Carriers in a doped semiconductor screen their own Coulomb repulsion. Thomas–Fermi screening gives that repulsion in one line, because it lets the carriers respond at every wave number $q$ as strongly as they do to a slowly varying potential. Lindhard screening lets the static response weaken as $q$ grows, but its average needs a numerical integral. The figure compares the two for a model semiconductor with equal, isotropic valleys (separate pockets of carriers), each filled to wave number $k_F$.

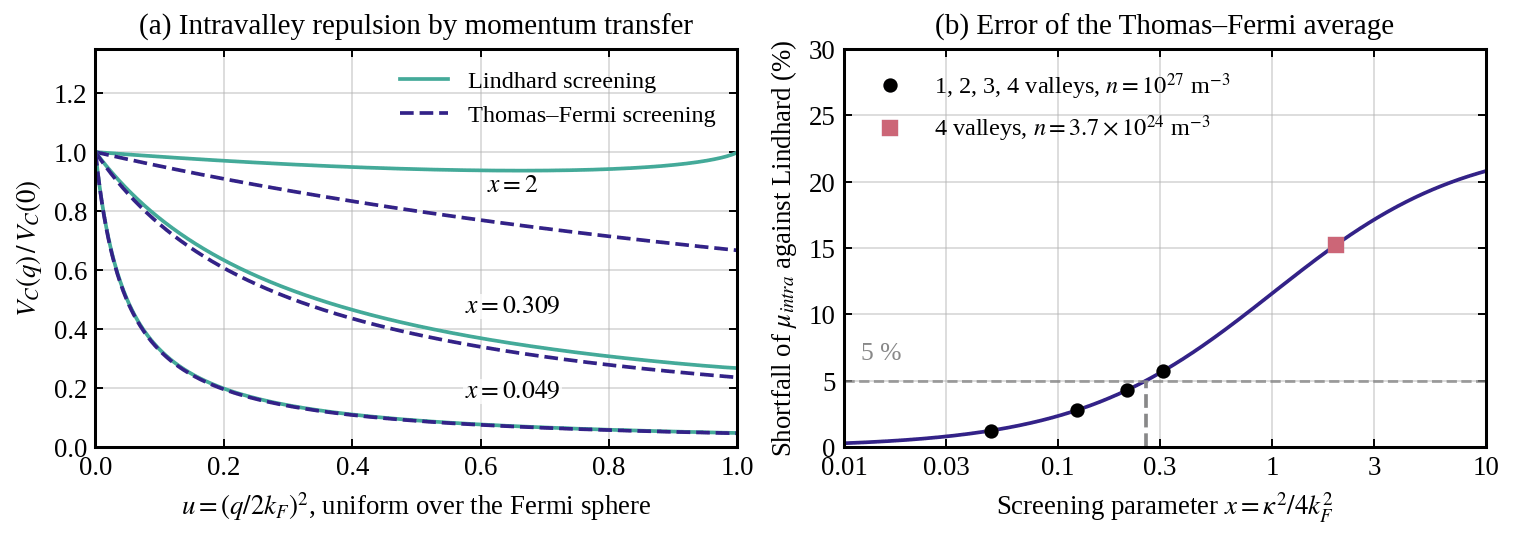

**1. Read areas in panel (a).** Every interval of $u$ covers an equal share of the Fermi sphere, so the area under a curve is the average repulsion, relative to its value at $q=0$. Take the pair marked $x=2$, where $x=\kappa^2/4k_F^2$ and $1/\kappa$ is the Thomas–Fermi screening length. The dashed curve averages about 0.81, the solid one about 0.96. The shortfall is $0.15/0.96\approx16\,\%$. Compare this with the height of the square in panel (b): each point there condenses one such pair of areas.

**2. Find the cause at the right edge.** The solid curves follow

$$\frac{V_C(q)}{V_C(0)}=\frac{x}{u+xF},$$

where $F$ is the carriers' response relative to that at $q=0$. Thomas–Fermi sets $F=1$ throughout. Read the height $h$ at which the top solid curve ends. With $u=1$ and $x=2$, the formula gives $F=1/h-1/2$, so the response at $q=2k_F$ has dropped to half. When $x$ is small, this hardly matters: by the time $F$ has fallen noticeably, $u$ dominates the denominator. That is why the lowest pair nearly coincides.

**3. Choose a tolerance in panel (b).** For 5 %, follow the dashed guide down to the axis. The simple average

$$\mu_{\rm intra}=\frac{x}{2N_v}\ln\!\left(1+\frac1x\right)$$

for the dimensionless repulsion within one of $N_v$ valleys is good enough for $x\lesssim0.26$. The black points run from one valley to four, left to right; see which of them pass.

**4. Turn the range into densities.** For a given material, $x\propto N_v^{4/3}n^{-1/3}$, with $n$ the total carrier density. The four-valley black point lies at $x\approx0.31$, so reaching the limit takes

$$n\approx10^{27}\left(\frac{0.31}{0.26}\right)^3\approx1.7\times10^{27}\ \mathrm{m^{-3}}.$$

At fixed $x$, the density scales as $N_v^4$. With one valley, the same accuracy therefore needs a density 256 times lower, about $7\times10^{24}\ \mathrm{m^{-3}}$. These densities belong to the model's effective mass (half the electron mass) and dielectric constant (20); the limit on $x$ does not depend on them.

**5. Keep the range with the quantity it was made for.** At the right edge of panel (a), the $x=0.309$ curves differ by over a tenth, about twice the error of their average. If your problem depends on scattering near $2k_F$, set the limit from panel (a) instead. Either way, the tolerance measures agreement with static Lindhard screening, not with experiment.